# Stoichiometric feed and the largest deposit per mole of inlet gas

> A halide is reduced at fixed temperature $T$ and pressure $P$ by the single reaction $\mathrm{MX}_n+\tfrac n2\mathrm{H_2}=\mathrm{M(s)}+n\,\mathrm{HX}$. The gas is ideal, the solid is pure, and the feed contains nothing but halide and hydrogen. The equilibrium deposit per mole fed is then greatest at the feed ratio $\mathrm{H_2}/\mathrm{MX}_n=n/2$, for every finite equilibrium constant $K>0$. Excess hydrogen raises the fraction of the halide that is used and lowers the deposit per mole fed.

**1. At "the single reaction": the model.** Three gases, one solid and one extent of reaction suffice to show the result. Take $n=4$:

$$\mathrm{TiCl_4(g)}+2\,\mathrm{H_2(g)}=\mathrm{Ti(s)}+4\,\mathrm{HCl(g)}.$$

A portion of feed comes to equilibrium as a closed system at $T$ and $P$. The three gases form an ideal mixture, and the solid has unit activity. Subchlorides, hydrides, dissolved hydrogen and reactions with a substrate are excluded by premise. Every value of $K$ below is an assumed parameter, so the numbers belong to this model and are not data for titanium.

**2. At "per mole fed": what is held fixed.** All amounts are divided by the total amount of gas fed. Let $x$, with $0<x<1$, be the mole fraction of TiCl₄ in the feed. The feed ratio of hydrogen to halide is $r=(1-x)/x$, so $x=1/(1+r)$. With this normalisation, more hydrogen means less halide.

Let $\xi$ be the amount of solid formed per mole fed, called the yield. The amounts are then:

| Species | In the feed | After reaction |
|---|---|---|
| TiCl₄ | $x$ | $a=x-\xi$ |
| H₂ | $1-x$ | $b=1-x-2\xi$ |
| HCl | $0$ | $4\xi$ |
| All gas | $1$ | $N=1+\xi$ |

No amount can be negative, so $\xi$ lies between zero and

$$\xi_{\mathrm m}=\min\left(x,\frac{1-x}{2}\right)\le\frac13 .$$

The yield has to be distinguished from the fraction of halide used, $\alpha=\xi/x$, and from the fraction of hydrogen used, $\eta=2\xi/(1-x)$. These three quantities have different denominators, and the statement about a maximum concerns $\xi$.

**3. At "equilibrium": one equation with one root.** Let $P^\circ$ be the standard pressure, and define $K$ by $\ln K=-\Delta_{\mathrm r}G^\circ/RT$ for the reaction as written. With $y_i$ the mole fractions in the gas, the Gibbs energy per mole fed is

$$\frac{G}{RT}=\text{const}-\xi\ln\kappa+N\sum_i y_i\ln y_i,\qquad \kappa=K\,\frac{P^\circ}{P},$$

where the constant does not depend on $\xi$. One power of the pressure appears in $\kappa$ because the reaction turns three gas molecules into four. Differentiation at fixed $x$ gives $\partial G/\partial\xi=RT\ln(Q/\kappa)$, where $Q$ is the quotient of mole fractions. The equilibrium condition is

$$Q(\xi,x)=\frac{(4\xi)^4}{(x-\xi)\,(1-x-2\xi)^2\,(1+\xi)}=\kappa. \tag{1}$$

The logarithmic slope of $Q$ is

$$S=\frac{\partial\ln Q}{\partial\xi}=\frac4\xi+\frac1a+\frac4b-\frac1N .$$

It is positive, because $\xi<N$ makes the first term larger than the last. Hence $Q$ rises steadily from zero at $\xi=0$ to infinity at $\xi=\xi_{\mathrm m}$. Equation (1) has one root in this interval for each feed, and that root is the minimum of $G$. The root is positive for every $\kappa>0$, so solid is present, as the premise of unit activity requires.

**4. At "the feed ratio": why a condition on the equilibrium gas becomes one on the feed.** At fixed $\xi$, neither the amount of HCl nor the total $N$ depends on $x$. The feed enters (1) through the product $ab^2$ alone, and

$$\frac{\partial\ln Q}{\partial x}=-\frac1a+\frac2b=-\frac{b-2a}{ab}.$$

This derivative vanishes when the gas left at equilibrium contains two H₂ for each TiCl₄. The reaction removes the two gases in that same proportion, so it leaves $b-2a$ unchanged:

$$b-2a=1-3x .$$

Implicit differentiation of (1) at fixed $\kappa$ now gives

$$\frac{d\xi}{dx}=\frac{1-3x}{a\,b\,S}. \tag{2}$$

The denominator is positive. The yield therefore rises for $x<1/3$ and falls for $x>1/3$, and its single maximum lies at $x=1/3$, which is $r=2$. The constant $\kappa$ affects $a$, $b$ and $S$, and through them the size of the slope. It has no effect on the sign, which is why the optimum is the same for every $K$.

**5. At "greatest": the height of the maximum.** The unreacted gases amount to $a+b=1-3\xi$. Let $u$ be the share of halide among them:

$$u=\frac{x-\xi}{1-3\xi},\qquad u-\frac13=\frac{x-\frac13}{1-3\xi}.$$

Since $ab^2=u(1-u)^2(1-3\xi)^3$, equation (1) separates into a function of the yield and a function of the share:

$$\Phi(\xi)=\kappa\,w(u),\qquad \Phi(\xi)=\frac{27}{4}\,\frac{(4\xi)^4}{(1-3\xi)^3(1+\xi)},\qquad w(u)=\frac{27}{4}\,u(1-u)^2. \tag{3}$$

These two functions obey

$$1-w=\frac{27}{4}\left(u-\frac13\right)^2\left(\frac43-u\right),\qquad \frac{d\ln\Phi}{d\xi}=\frac{4}{\xi(1-3\xi)(1+\xi)}. \tag{4}$$

The first identity shows that $w\le1$ for $0<u<1$, with equality at $u=1/3$ and nowhere else. The second shows that $\Phi$ increases on $0<\xi<1/3$. Every feed thus has $\xi\le\xi_*$, where the peak yield $\xi_*$ is the root of $\Phi(\xi_*)=\kappa$. Equality requires $u=1/3$, hence $x=1/3$, in agreement with (2). A star marks values at this optimum.

The mole fraction of HCl is $y=4\xi/(1+\xi)$, and in terms of it the peak is given by

$$\kappa=\frac{27}{4}\,\frac{y_*^4}{(1-y_*)^3},\qquad \xi_*=\frac{y_*}{4-y_*}. \tag{5}$$

Because $y$ increases with $\xi$, the same feed also gives the largest HCl fraction and the largest deposit per mole of outlet gas, $\xi/N=y/4$.

**6. Away from the maximum: the whole curve in closed form.** Equation (1) is a quartic in the yield but a cubic in the feed, so it is solved here for the feed. Put $u=\tfrac43\sin^2\theta$ with $0<\theta<\pi/3$, which covers $0<u<1$ once. The identity $\sin3\theta=3\sin\theta-4\sin^3\theta$ turns $w$ into $\sin^23\theta$. For a prescribed yield $\xi\le\xi_*$, equation (3) then has the solutions

$$\theta_-=\frac13\arcsin\sqrt{\frac{\Phi(\xi)}{\kappa}},\qquad \theta_+=\frac\pi3-\theta_-,$$

$$x_\pm=\xi+\frac43\,(1-3\xi)\sin^2\theta_\pm . \tag{6}$$

Each yield below the peak is reached by two feeds, the hydrogen-rich $x_-$ and the halide-rich $x_+$. As $\Phi/\kappa$ rises to 1, both angles approach $\pi/6$, and the two feeds merge at

$$x=\xi_*+\tfrac13(1-3\xi_*)=\tfrac13 .$$

The peak yield cancels from this expression, and with it all dependence on $K$. A yield above $\xi_*$ would need $\sin^23\theta>1$, so no feed produces it.

**7. The model in numbers.** Take $P=P^\circ$, with a standard pressure of 100 kPa, and let $K$ have the assumed value 3.375, which is 27/8. This value makes the peak rational: (5) is solved by $y_*=1/2$, so that $\xi_*=1/7$. The equilibrium gas then has the mole fractions 1/6 of TiCl₄, 1/3 of H₂ and 1/2 of HCl, and 3/7 of each reactant has been used. The roots of (1) for six feeds are:

| Ratio $r$ | Halide fraction $x$ | Yield $\xi$ | Halide used $\alpha$ | Hydrogen used $\eta$ |
|---|---|---|---|---|
| 1/2 | 0.667 | 0.105 | 0.158 | 0.632 |
| 1 | 0.500 | 0.132 | 0.264 | 0.529 |
| 2 | 0.333 | 0.143 | 0.429 | 0.429 |
| 4 | 0.200 | 0.131 | 0.656 | 0.328 |
| 8 | 0.111 | 0.0979 | 0.881 | 0.220 |
| 20 | 0.0476 | 0.0471 | 0.990 | 0.0990 |

The yield is largest in the third row, while $\alpha$ rises and $\eta$ falls through the whole table.

To apply (6), ask for the yield $\xi=1/8$. The quotient $\Phi/\kappa$ is then 0.455. The two feeds have the halide fractions 0.175 and 0.554, or the ratios 4.72 and 0.805, one on each side of 2.

**8. At "excess hydrogen": what it raises and what it lowers.** Referred to one mole of halide, equation (1) reads

$$\kappa=\frac{(4\alpha)^4}{(1-\alpha)\,(r-2\alpha)^2\,(1+r+\alpha)}. \tag{7}$$

The right side increases with $\alpha$ at fixed $r$, since $S>0$, and decreases with $r$ at fixed $\alpha$. Hence $\alpha$ increases with $r$ everywhere and has no maximum at $r=2$. For $r>2$, equation (7) gives the bound

$$1-\alpha<\frac{4^4}{\kappa\,(r-2)^2(1+r)},$$

so the halide is used up completely as $r\to\infty$. In the same limit the yield $\xi=\alpha/(1+r)$ tends to zero, because the halide is a vanishing part of the feed.

Referred to one mole of hydrogen, with $s=1/r$, the equation reads

$$\kappa=\frac{(2\eta)^4}{(s-\eta/2)\,(1-\eta)^2\,(1+s+\eta/2)}.$$

By the same reasoning $\eta$ increases with $s$, so it decreases with $r$. The feed fractions $\xi/\alpha$ and $2\xi/\eta$ add up to 1, which links the three measures:

$$\frac1\xi=\frac1\alpha+\frac2\eta .$$

Raising $r$ lowers the first term on the right and raises the second. Their sum is least at $r=2$, where $\alpha=\eta=3\xi_*$. In the table of comment 7, going from $r=2$ to $r=20$ multiplies the fraction of halide used by 2.31 and the yield by 0.330.

**9. At "for every $K$": the position is fixed, but height and width are not.** Temperature and pressure enter (1) through $\kappa$. At fixed $T$, the relation $\Phi(\xi_*)=\kappa$ and the second identity in (4) give

$$\frac{d\xi_*}{d\ln P}=-\frac{\xi_*(1-3\xi_*)(1+\xi_*)}{4}<0 .$$

With $K=27/8$, lowering the pressure from 100 kPa to 10 kPa raises the peak yield from 0.143 to 0.198. The best ratio remains 2.

The width follows from expanding the logarithm of (3) about the peak. By (2), $\xi-\xi_*$ is of second order in $x-\tfrac13$. To that order, (4) gives

$$\frac{4\,(\xi-\xi_*)}{\xi_*(1-3\xi_*)(1+\xi_*)}=-\frac{27}{4}\,\frac{(x-\frac13)^2}{(1-3\xi_*)^2}.$$

Put $\ell=\ln(r/2)$, so that $x-\tfrac13=-\tfrac29\ell$ to first order. With $1-y_*=(1-3\xi_*)/(1+\xi_*)$, the result is

$$\frac{\xi}{\xi_*}=1-\frac{\ell^2}{12\,(1-y_*)}+O(\ell^3). \tag{8}$$

The coefficient of $\ell^2$ has the magnitude 1/12 in the limit $\kappa\to0$ and grows without bound as $y_*\to1$. The peak therefore sharpens as $\kappa$ increases. For $\kappa=27/8$ the magnitude is 1/6, and the quadratic term gives a loss of 8.01 % for doubling or halving the ratio. The roots of (1) give losses of 8.15 % at $r=4$ and 7.49 % at $r=1$.

**10. The hot limit.** Take the model reaction to be endothermic, as a further premise. By the van 't Hoff equation $K$ then rises with $T$, and the hot limit of the model is defined as $\kappa\to\infty$.

The remaining amounts satisfy $a\ge\xi_{\mathrm m}-\xi$ and $b\ge2(\xi_{\mathrm m}-\xi)$. By (1), $\kappa\,ab^2=(4\xi)^4/(1+\xi)$, which increases with $\xi$ and stays below its value $(4/3)^3$ at $\xi=1/3$. Together these give, for every feed,

$$0<\xi_{\mathrm m}-\xi<\frac13\left(\frac{16}{\kappa}\right)^{1/3}.$$

The yield curve thus converges uniformly to $\xi_{\mathrm m}$. As a function of $x$, the limit consists of two straight lines: $\xi=x$, where the halide runs out, and $\xi=(1-x)/2$, where the hydrogen runs out. They meet at $x=1/3$, where both reactants are used up and three moles of feed give one mole of solid. The smooth maximum has become a corner at the same feed.

The yield $\xi$, found as the root of (1), is plotted against the halide fraction $x$ for the assumed values $\kappa$ = 0.01, 27/8, 1000 and 10⁶, together with the two straight lines of the hot limit. As $\kappa$ increases, the peak rises and sharpens toward the corner, but it stays at $x=1/3$. Excess hydrogen lies to the left of the peak, where every curve falls toward zero as the halide becomes a vanishing part of the feed.

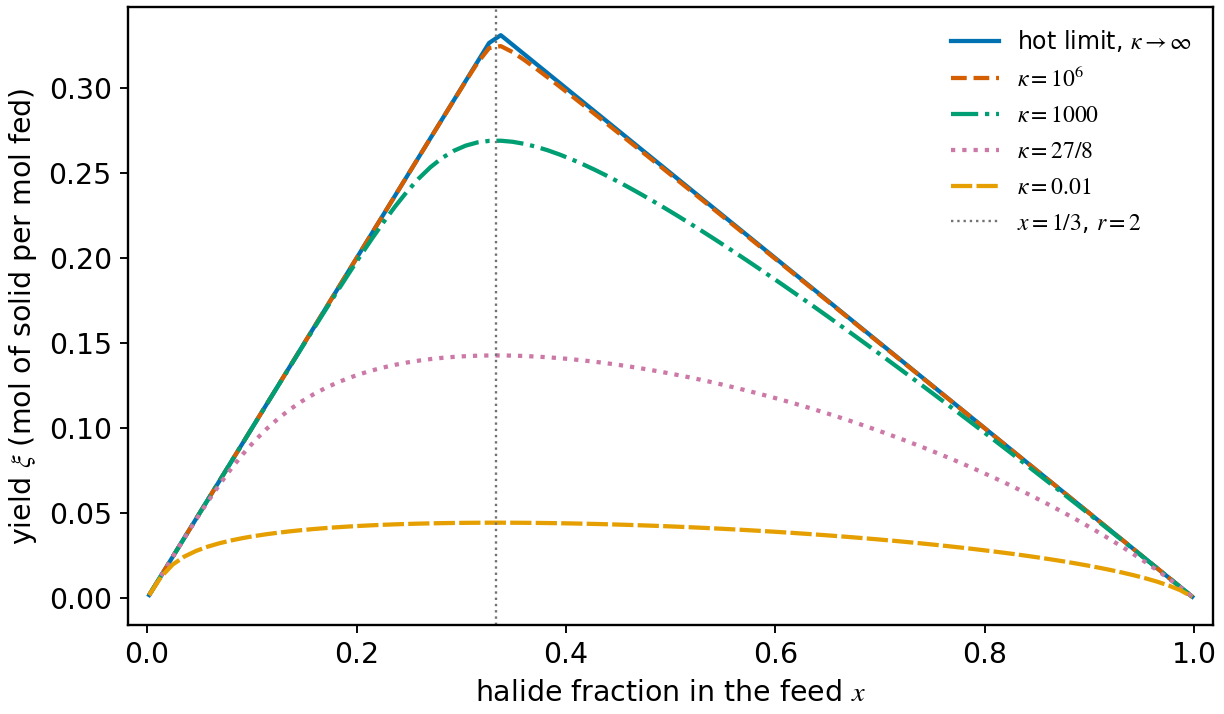

The unused fraction of halide vanishes at different rates at the corner and on its hydrogen-rich side. From $\Phi(\xi_*)=\kappa$ with $\alpha_*=3\xi_*$, and from (7) at fixed $r>2$, the leading terms are

$$1-\alpha_*\simeq\left(\frac{16}{\kappa}\right)^{1/3},\qquad 1-\alpha\simeq\frac{4^4}{\kappa\,(r-2)^2(r+2)}\quad(r>2). \tag{9}$$

The powers differ because at $r=2$ all three factors of $ab^2$ tend to zero together, whereas for $r>2$ the amount $b$ stays finite. The roots of (1) for four assumed values of $\kappa$ show the approach to the limit:

| $\kappa$ | $\xi$ at $r=1$ | $\xi$ at $r=2$ | $\xi$ at $r=4$ | $1-\alpha$ at $r=2$ | $1-\alpha$ at $r=4$ |
|---|---|---|---|---|---|
| 0.01 | 0.0423 | 0.0445 | 0.0425 | 0.866 | 0.787 |
| 27/8 | 0.132 | 0.143 | 0.131 | 0.571 | 0.344 |
| 1000 | 0.227 | 0.269 | 0.198 | 0.193 | 0.0101 |
| 10⁶ | 0.249 | 0.325 | 0.200 | 0.0244 | 1.07 × 10⁻⁵ |
| $\infty$ | 1/4 | 1/3 | 1/5 | 0 | 0 |

In every row the yield is largest at $r=2$. For the largest finite $\kappa$ in the table, (9) gives the unused fractions 0.0252 at $r=2$ and 1.07 × 10⁻⁵ at $r=4$.

**11. At "$n/2$": comparison with the general statement.** For any whole number $n\ge1$ put $\nu=n/2$. The amounts become $a=x-\xi$, $b=1-x-\nu\xi$ and $N=1+(\nu-1)\xi$, with $n\xi$ of HX. The equilibrium condition is

$$Q=\frac{(n\xi)^n}{a\,b^{\nu}N^{\nu-1}}=\kappa,\qquad \kappa=K\left(\frac{P^\circ}{P}\right)^{\nu-1}. \tag{10}$$

Its logarithmic slope is

$$S=\frac n\xi+\frac1a+\frac{\nu^2}{b}-\frac{(\nu-1)^2}{N}.$$

Since $n\xi<N$, the first term exceeds $n^2/N$. Since also $n>|\nu-1|$, it outweighs the last term, so $S>0$ and the root is again unique. The two facts used in comment 4 carry over: $N$ does not depend on $x$ at fixed $\xi$, and the reaction conserves $b-\nu a=1-(1+\nu)x$. Therefore

$$\frac{d\xi}{dx}=\frac{1-(1+\nu)x}{a\,b\,S}.$$

The single maximum lies at $x=1/(1+\nu)$, that is, at $r=n/2$, for every $K$. There $b=\nu a$, and (10) gives the height of the peak through

$$\kappa=\frac{(1+\nu)^{1+\nu}}{\nu^{\nu}}\,\frac{(n\xi_*)^n}{[1-(1+\nu)\xi_*]^{1+\nu}\,[1+(\nu-1)\xi_*]^{\nu-1}}. \tag{11}$$

For $\nu=2$ these two equations reduce to (2) and to $\Phi(\xi_*)=\kappa$.

The claim about excess hydrogen carries over as well. Per mole of halide, the hydrogen left is $b'=r-\nu\alpha$ and the total gas is $N'=1+r+(\nu-1)\alpha$. Because $b'<N'$,

$$\left(\frac{\partial\ln Q}{\partial r}\right)_{\alpha}=-\frac{\nu}{b'}-\frac{\nu-1}{N'}<-\frac{n-1}{N'}\le0 ,$$

so $\alpha$ increases with $r$ for every $n$.

For $n=2$ the amount of gas does not change, and (10) is the quadratic $4\xi^2=\kappa(x-\xi)(1-x-\xi)$. Its admissible root is

$$\xi=\frac{2x(1-x)}{1+\sqrt{(1-2x)^2+16\,x(1-x)/\kappa}},\qquad \xi_*=\frac{\sqrt\kappa}{2\sqrt\kappa+4}.$$

This curve is symmetric about $x=1/2$, and for $\kappa=4$ it is the parabola $\xi=x(1-x)$. With the assumed $\kappa=27/8$ for each halide, the peaks from (11) are:

| $n$ | Best ratio $r$ | Peak yield $\xi_*$ | Halide used $\alpha_*$ |
|---|---|---|---|
| 1 | 1/2 | 0.389 | 0.584 |
| 2 | 1 | 0.239 | 0.479 |
| 3 | 3/2 | 0.178 | 0.444 |
| 4 | 2 | 0.143 | 0.429 |

**12. At "nothing but halide and hydrogen": what this premise does.** Return to TiCl₄ and add an inert gas that counts in the total fed, with $r$ still the ratio of hydrogen to halide. The total gas remains $N=1+\xi$. The outcome depends on what is held fixed while $r$ is varied.

If the inert gas is a fixed fraction $f$ of the feed, then $a+b=1-f-3\xi$. Equation (3) holds with $u=a/(a+b)$ and with $1-3\xi$ replaced by $1-f-3\xi$. The modified $\Phi$ still increases with $\xi$, so the optimum is again at $u=1/3$. This means $b=2a$ and $r=2$.

If the inert gas is a carrier that brings in the halide, with $c$ moles of carrier per mole of TiCl₄, the hydrogen fed is $1-(1+c)x$. The combination that is independent of the feed is now $(1+c)a+b=1-(3+c)\xi$. Let $u$ be the share of $(1+c)a$ in this sum. The equilibrium condition becomes

$$\frac{27}{4}\,\frac{(1+c)\,(4\xi)^4}{[1-(3+c)\xi]^3\,(1+\xi)}=\kappa\,w(u).$$

The left side increases with $\xi$, so the yield is greatest at $u=1/3$, which now means $b=2(1+c)a$. With $b-2a=(r-2)x$ and $a=(1-\alpha)x$, the best ratio is

$$r=2+2c\,(1-\alpha),$$

where $\alpha$ is taken at the optimum. For $c>0$ this ratio exceeds 2 and depends on $K$ through $\alpha$, because each mole of halide now displaces $1+c$ moles of hydrogen from the feed. For one mole of carrier per mole of halide and $\kappa=27/8$, the best ratio is 2.88. It gives a yield of 0.115, against 0.112 at $r=2$.